Picture a square lattice with one electron per site, spins alternating up and down like a chessboard. Electrons hop between neighbouring sites with strength $t$, and two on the same site repel with energy $4t$. Now remove a fraction $\delta$ of the electrons. The holes left behind can gather along straight walls, across which the chessboard pattern flips. How far apart should the walls be?

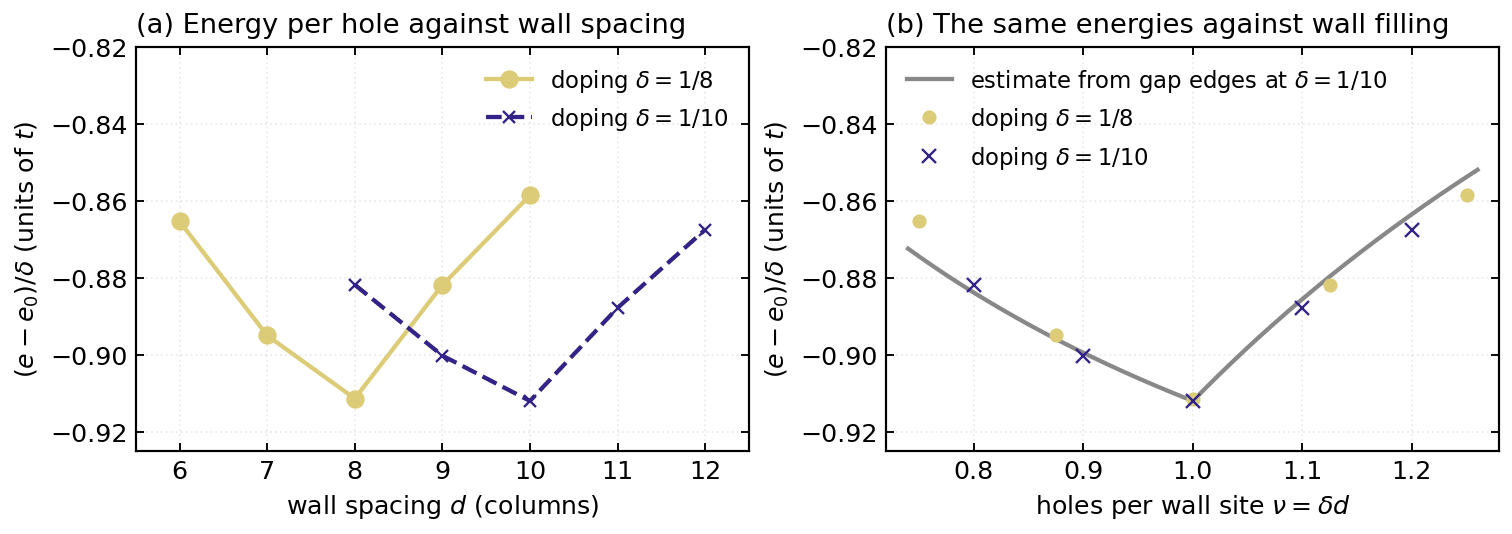

**Step 1: find what the walls prefer.** The vertical axis gives the energy change per hole, where $e$ is the energy per site and $e_0$ its value without holes. Lower is better. In panel (a), read off the spacing at the bottom of each curve and multiply it by that curve's doping. Both products are the same. The walls prefer a certain number of holes per wall site, $\nu=\delta d$, and the spacing adjusts to supply it.

**Step 2: explain the sharp corner.** These are mean-field calculations: each electron moves in the average field of the others. The walls create extra energy levels inside the gap of the chessboard state. At $\nu=1$, all levels below this group are full and the group itself is empty. For $\delta=1/10$, the highest full level lies at $0.621t$ and the lowest empty one at $1.025t$.

At the corner, each hole changes the energy by $-0.912t$. Move away from it in either direction:

- **Too many holes per wall.** An extra hole removes an electron at $0.621t$, so it lowers the energy by only $0.621t$. In a new, properly filled wall it would have gained $0.912t$. The loss is $0.291t$.
- **Too few holes per wall.** Each missing hole means an electron put back at $1.025t$, which costs more than the $0.912t$ that a hole gains elsewhere. The loss is $0.113t$.

Both directions lead uphill, and the larger loss makes the right side of the corner steeper.

**Step 3: draw the grey line.** Suppose these two level energies stay fixed as $\nu$ changes. At $\nu=0.9$, a tenth of an electron per wall site goes back in, and the energy is shared among 0.9 holes:

$$\frac{-0.912+0.1\times1.025}{0.9}\,t\approx-0.899\,t.$$

Compare this with the cross at 0.9 in panel (b). The same recipe gives the whole grey line.

**Step 4: find where the recipe fails.** Look at the yellow point furthest to the left. It lies about $0.01t$ above the line. Two explanations are available:

- **Filling.** Electrons put back into the wall levels occupy the cheapest places first. Later ones cost more, and the average field changes too, so a fixed $1.025t$ is too low.
- **Crowding.** Here the walls are only six columns apart. Each is a broad trough of missing charge, so neighbours may disturb one another.

The yellow points alone cannot separate these causes: at fixed doping, moving left lowers the filling and brings the walls closer together at the same time.

**Step 5: plan the deciding calculation.** Keep the filling at $\nu=3/4$ and change only the spacing, by choosing the doping to match:

| spacing $d$ | doping $\delta$ |
|---|---|
| 6 | 1/8 |
| 9 | 1/12 |
| 12 | 1/16 |

Keep the repulsion and the small temperature used for the level filling ($0.01t$) unchanged, and check that every solution still has its evenly spaced walls. Then plot the three energies per hole above $\nu=0.75$ in panel (b).

If crowding is responsible, the points should sink towards the grey line as the walls separate. If filling is responsible, they should stay near the present yellow point. A partial drop would mean that both contribute. Agreement between $d=9$ and $d=12$ would suggest that crowding has faded, leaving the remaining distance from the line mainly to filling.

The calculation must be precise enough to show this. A difference of $0.01t$ per hole at $\delta=1/16$ is only

$$\frac{0.01t}{16}\approx0.0006t$$

per site. Numerical errors should therefore be below about $0.0001t$ per site, or they could hide the answer.